# Demarcation energy for dehydroxylation of a heterogeneous oxide

## The model and the claim

**Student:** An anneal is supposed to remove the hydroxyls below one barrier and spare those above it. But each site decays exponentially, with no threshold. What is being claimed?

**Lecturer:** A statement about the total count, under these premises. Hydroxyls leave as water, $2\,\mathrm{OH}\to\mathrm{H_2O}+\mathrm{O}$, with one oxygen staying in the oxide. They are immobile and grouped in fixed pairs. Each pair reacts independently with the rate constant

$$r(E)=\nu\,e^{-E/kT},$$

where $k$ is Boltzmann's constant. The barrier $E$ differs from pair to pair and does not change with time. The prefactor $\nu$ is common to all pairs, the temperature $T$ is constant from $t=0$, and no water returns.

**Student:** Two hydroxyls react. Why is that not second order?

**Lecturer:** With fixed partners the reacting unit is the pair, and its chance of reacting does not depend on how many other pairs remain. Its survival probability obeys $\partial S/\partial t=-rS$ with $S=1$ at $t=0$. Let $g(E)\,dE$ be the initial number of OH groups per unit area with barriers in $dE$, and let its integral $N_0$ be finite. The coverage is then

$$N(t)=\int_{-\infty}^{\infty} g(E)\,S(E,t)\,dE,\qquad S=\exp\!\left(-\nu t\,e^{-E/kT}\right).\tag{1}$$

Write $G(E)=\int_E^\infty g(E')\,dE'$ for the initial coverage with barriers above $E$. The claim is that, for $g$ broad compared with $kT$,

$$N\approx G(E^*),\qquad E^*=kT\ln(\nu t)+\gamma kT,\qquad \frac{dN}{d\ln t}\approx-kT\,g(E^*).\tag{2}$$

Here $E^*$ is the demarcation energy and $\gamma$ = 0.5772 is Euler's constant.

## First derivation: moments of the survival edge

**Student:** I would set $rt=1$ and get $E_0=kT\ln(\nu t)$. Why add anything?

**Lecturer:** Because the edge is not symmetric about $E_0$. With $x=(E-E_0)/kT$, the survival probability is $S=\exp(-e^{-x})$. It rises from 0 to 1, so its derivative

$$w(x)=\exp\!\left(-x-e^{-x}\right)$$

is a probability density, and its shape is independent of time and temperature. Put $g=-G'$ in (1) and integrate by parts. The boundary terms vanish, since $S\to0$ at low energy and $G\to0$ at high energy:

$$N=\int_{-\infty}^{\infty}G(E_0+kTx)\,w(x)\,dx.\tag{3}$$

The coverage is thus an average over sharp cuts, with the position of the cut distributed according to $w$. We need the mean and variance of $w$.

**Student:** Can you get them without quoting an integral?

**Lecturer:** Draw $n$ independent numbers from the density $e^{-y}$, $y>0$. The largest of them, minus $\ln n$, has the cumulative distribution $(1-e^{-x}/n)^n$ for $x>-\ln n$, which tends to $\exp(-e^{-x})$.

Now order the numbers. The smallest is exponentially distributed with mean $1/n$. The exponential distribution has no memory, so the following gaps are independent exponential variables with means $1/(n-1),\dots,1/2,1$. The largest number is the sum of all these pieces. A piece with mean $1/j$ has variance $1/j^2$, and both means and variances add:

$$\langle x\rangle=\lim_{n\to\infty}\left(\sum_{j=1}^n\frac1j-\ln n\right)=\gamma,\qquad \langle(x-\gamma)^2\rangle=\sum_{j=1}^\infty\frac1{j^2}=\frac{\pi^2}{6}.\tag{4}$$

The first limit is the definition of $\gamma$. The moments converge by dominated convergence, because for $n\ge2$ the densities lie below $\exp(-x-e^{-x}/2)$.

**Student:** Why should the cut be at the mean? The point where half the pairs survive has as good a claim.

**Lecturer:** Try an arbitrary cut $E_a=E_0+a\,kT$. Suppose $|g'|\le M_1$ at every energy. Taylor's theorem gives

$$G(E_0+kTx)=G(E_a)-kT\,g(E_a)(x-a)+\rho,\qquad|\rho|\le\tfrac12M_1(kT)^2(x-a)^2.$$

Average over $w$ and use (4):

$$\left|N-G(E_a)+kT\,g(E_a)(\gamma-a)\right|\le\tfrac12M_1(kT)^2\left[\frac{\pi^2}{6}+(\gamma-a)^2\right].\tag{5}$$

The choice $a=\gamma$ removes the term linear in $kT$ and also minimises the bound. Any other choice leaves a linear term wherever $g$ is nonzero. Hence $E^*=E_0+\gamma kT$, and

$$|N-G(E^*)|\le\frac{\pi^2}{12}(kT)^2M_1.\tag{6}$$

This gives "broad" its meaning. For a density of fixed shape and width $\sigma$, $M_1$ is proportional to $N_0/\sigma^2$, so the error is of order $N_0(kT/\sigma)^2$.

**Student:** A small error can still have a large derivative. You cannot get the slope by differentiating (6).

**Lecturer:** So differentiate (3). Time enters through $E_0$, and $dE_0/d\ln t=kT$, which gives

$$\frac{dN}{d\ln t}=-kT\int_{-\infty}^{\infty} g(E_0+kTx)\,w(x)\,dx.$$

Expand $g$ about $E^*$. The linear term again averages to zero, and if $|g''|\le M_2$,

$$\left|\frac{dN}{d\ln t}+kT\,g(E^*)\right|\le\frac{\pi^2}{12}(kT)^3M_2.\tag{7}$$

That establishes all of (2).

## Second derivation: Mellin transform in time

**Student:** That rested on the shape of the edge in energy. Can you reach the result without $w$ and its moments?

**Lecturer:** Transform the whole decay curve. Put $\ell=\ln(\nu t)$ and define

$$\tilde N(s)=\int_{-\infty}^{\infty}e^{s\ell}N\,d\ell,\qquad Z(s)=\int_{-\infty}^{\infty} g(E)\,e^{sE/kT}\,dE.$$

The first is the Mellin transform in the variable $\nu t$. Assume that $Z(s_0)$ is finite for some $s_0>0$, and take $0<\mathrm{Re}\,s<s_0$. The double integrals then converge absolutely, and their order may be exchanged. For one barrier, the substitution $u=\nu t\,e^{-E/kT}$ gives

$$\int_{-\infty}^{\infty} e^{s\ell}S\,d\ell=e^{sE/kT}\int_0^\infty u^{s-1}e^{-u}\,du=e^{sE/kT}\,\Gamma(s).$$

Summing over barriers yields $\tilde N=\Gamma(s)Z(s)$.

Compare this with a trial curve $C(\ell)=G(E_a)$, where $E_a=kT(\ell+a)$ and $a$ is unknown. In the trial curve a site counts fully until $\ell=E/kT-a$ and then drops out, so

$$\tilde C(s)=\int_{-\infty}^{\infty} g(E)\int_{-\infty}^{E/kT-a}e^{s\ell}\,d\ell\,dE=\frac{e^{-as}}{s}\,Z(s).$$

Therefore

$$\tilde N(s)=H(s)\,\tilde C(s),\qquad H(s)=e^{as}\,\Gamma(1+s).$$

The factor $H$ that separates the true curve from the trial curve does not contain $g$.

**Student:** But no choice of $a$ makes $H$ equal to 1.

**Lecturer:** We can make it flat at the origin. The Weierstrass product for the gamma function reads

$$H(s)=e^{(a-\gamma)s}\prod_{j=1}^\infty\frac{e^{s/j}}{1+s/j}.$$

Take the logarithm and expand for $|s|<1$, with $\zeta$ the Riemann zeta function and $\zeta(2)=\pi^2/6$:

$$\ln H=(a-\gamma)s+\frac{\pi^2}{12}s^2-\frac{\zeta(3)}{3}s^3+\dots$$

The linear term vanishes for $a=\gamma$, which makes $E_a=E^*$. With that choice,

$$H=1+\frac{\pi^2}{12}s^2-\frac{\zeta(3)}{3}s^3+O(s^4).$$

**Student:** Why should small $s$ decide anything? The inversion runs along an infinite line.

**Lecturer:** This is where the breadth of $g$ enters. For each site, $S$ minus the step is integrable in $\ell$, so $N-C$ is integrable and its transform extends to $s=i\omega$ with real $\omega$. Fourier inversion gives

$$N-G(E^*)=\frac1{2\pi}\int_{-\infty}^{\infty}\frac{H(i\omega)-1}{i\omega}\,Z(i\omega)\,e^{-i\omega E^*/kT}\,d\omega.\tag{8}$$

Write $g=(N_0/\sigma)\,f\big((E-\bar E)/\sigma\big)$, with centre $\bar E$ and a fixed normalised shape $f$. Let $\hat f(q)=\int f(y)e^{iqy}dy$, and assume that $\int|q|^3|\hat f|\,dq$ is finite. Then $|Z(i\omega)|=N_0|\hat f(\omega\sigma/kT)|$. The scale of $\omega$ in (8) is therefore $kT/\sigma$, and the term $s^n$ in $H$ contributes at order $(kT/\sigma)^n$.

As for large $\omega$, each factor in the product has modulus at most 1 on the imaginary axis, so $|H(i\omega)|\le1$. The remainder after the cubic term is then bounded by a constant times $\omega^4$ on the whole line. Its contribution to (8) is at most a constant times $N_0(kT/\sigma)^4$.

The terms we keep follow from differentiating the Fourier representation of $g$:

$$\frac1{2\pi}\int_{-\infty}^{\infty}(i\omega)^mZ(i\omega)\,e^{-i\omega E/kT}\,d\omega=kT\left(-kT\frac{d}{dE}\right)^m g(E).$$

With $m=1$ and $m=2$,

$$N=G(E^*)-\frac{\pi^2}{12}(kT)^2g'(E^*)-\frac{\zeta(3)}{3}(kT)^3g''(E^*)+O\!\left(N_0(kT/\sigma)^4\right).\tag{9}$$

For the slope, differentiate (8) with respect to $\ell$, using $dE^*/d\ell=kT$. This multiplies the integrand by $-i\omega$. Keeping the quadratic term of $H$ and bounding the rest in the same way gives

$$\frac{dN}{d\ln t}=-kT\,g(E^*)-\frac{\pi^2}{12}(kT)^3g''(E^*)+O\!\left(N_0(kT/\sigma)^4\right).\tag{10}$$

The leading terms are (2) again, and the first corrections carry the coefficient $\pi^2/12$ found in the bounds (6) and (7).

## A model film

**Student:** Does the shift by $\gamma kT$ matter for an amorphous HfO₂ film annealed for 60 s at 900 K?

**Lecturer:** Take a model of such a film, with an assumed prefactor of 1 × 10¹³ s⁻¹ and an assumed initial coverage of 10 OH per nm². Assume a Gaussian density with centre $\bar E$ = 2.5 eV and standard deviation $\sigma$ = 0.4 eV. The numbers that follow belong to this model and are not measured properties of HfO₂. We have

$$g=\frac{N_0}{\sigma\sqrt{2\pi}}\,e^{-(E-\bar E)^2/2\sigma^2},\qquad G=\frac{N_0}{2}\,\mathrm{erfc}\!\left(\frac{E-\bar E}{\sigma\sqrt2}\right),$$

with $M_1=N_0e^{-1/2}/(\sqrt{2\pi}\,\sigma^2)$ and $M_2=N_0/(\sqrt{2\pi}\,\sigma^3)$. The Gaussian meets the conditions of both routes. Its formal tail at negative barriers holds a fraction 2.1 × 10⁻¹⁰ of the sites.

Here $kT$ = 0.0776 eV and $kT/\sigma$ = 0.194. Your cut lies at $E_0$ = 2.639 eV. Adding 0.0448 eV gives $E^*$ = 2.684 eV.

Numerical integration of (1) leaves 3.28 OH per nm². The cut at $E^*$ gives 3.23 nm⁻², an error of 0.055 nm⁻², within the bound of 0.075 nm⁻² from (6). The cut at $E_0$ gives 3.64 nm⁻², and its error is 6.5 times as large.

The loss per unit of $\ln t$ is $kT\,g(E^*)$ = 0.696 nm⁻², against 0.682 nm⁻² from the derivative of (1). The difference is within the bound of 0.024 nm⁻² from (7).

**Student:** A constant slope in $\ln t$ would eventually make the coverage negative.

**Lecturer:** The slope follows $g(E^*)$, and $E^*$ advances by $kT\ln10$ = 0.179 eV per decade of time. The logarithmic law is the tangent at a reference time $t_1$, whose demarcation energy is $E_1^*$:

$$N(t)\approx G(E_1^*)-kT\,g(E_1^*)\ln(t/t_1).\tag{11}$$

Set $E_a=E_1^*$ in (5), so that $\gamma-a=\ln(t/t_1)$. The error of (11) is then at most $M_1(kT)^2\left[\pi^2/12+\tfrac12\ln^2(t/t_1)\right]$. For $t_1$ = 60 s the tangent falls by 1.60 nm⁻² per decade. The table gives coverages in nm⁻².

| $t$ (s) | $E^*$ (eV) | Integral (1) | Cut $G(E^*)$ | Series (9) | Tangent (11) |
|---|---|---|---|---|---|
| 6 | 2.505 | 4.959 | 4.948 | 4.961 | 4.832 |
| 60 | 2.684 | 3.284 | 3.229 | 3.288 | 3.229 |
| 600 | 2.862 | 1.896 | 1.825 | 1.900 | 1.626 |
| 6000 | 3.041 | 0.943 | 0.881 | 0.944 | 0.024 |

The moving cut stays within (6) in every row, and the series is closer still. By the last row $g(E^*)$ has dropped to 0.45 of its value at $t_1$, and the tangent gives less than a tenth of the remaining coverage.

The cut at $E^*$ follows the integral (1) closely through most of the decay, while your cut at $E_0$ lies consistently too high. The curves show the coverage against anneal time for the model film at 900 K, with $\bar E$ = 2.5 eV and $\sigma$ = 0.4 eV. The tangent (11), taken at $t_1$ = 60 s, misses the flattening at long times and runs through zero while hydroxyls still remain.

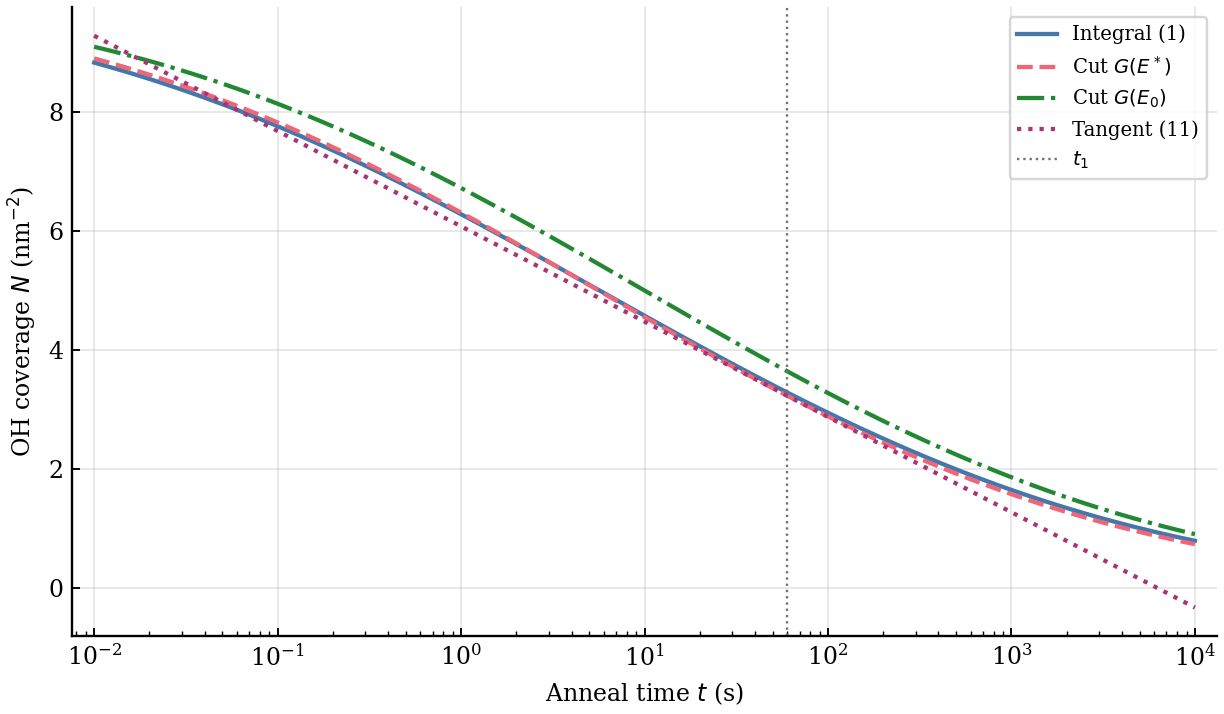

## What each route assumes

**Student:** Both routes start from (1), so their agreement cannot test it.

**Lecturer:** Correct. They share its premises: independent first-order loss, fixed barriers, one prefactor, constant temperature and no readsorption. They differ in what they ask of $g$.

The first route works locally in energy. It needs a finite $N_0$, a bounded $g'$ for the coverage and a bounded $g''$ for the slope. It returns inequalities that hold at any $kT/\sigma$. These limit the absolute error, so (6) guarantees a small relative error when $(kT)^2M_1$ is small compared with $G(E^*)$.

The second route uses the decay curve at all times. It needs a high-barrier tail that falls fast enough for $Z(s_0)$ to exist, and a shape smooth enough for $\int|q|^3|\hat f|\,dq$ to converge. It returns the corrections with their signs, as an expansion in $kT/\sigma$ at fixed shape.

The logarithmic law (11) adds a condition to either route: $g$ must change little over the interval that $E^*$ sweeps.

**Student:** Which premise is responsible for $\gamma$?

**Lecturer:** First-order kinetics. Suppose instead that the hydroxyls within each barrier class obeyed $\partial S/\partial t=-rS^2$. Then

$$S=\frac1{1+rt}=\frac1{1+e^{-x}},\qquad \frac{dS}{dx}=\frac1{4\cosh^2(x/2)}.$$

Equation (3) holds with this density in place of $w$. It is even in $x$, so its mean is zero and the cut lies at your $E_0$. In both cases the survival probability depends on energy and time through the product $rt$, which fixes the term $kT\ln(\nu t)$ and the leading slope, $-kT$ times the density at the cut. The offset $\gamma kT$ comes from the exponential survival law.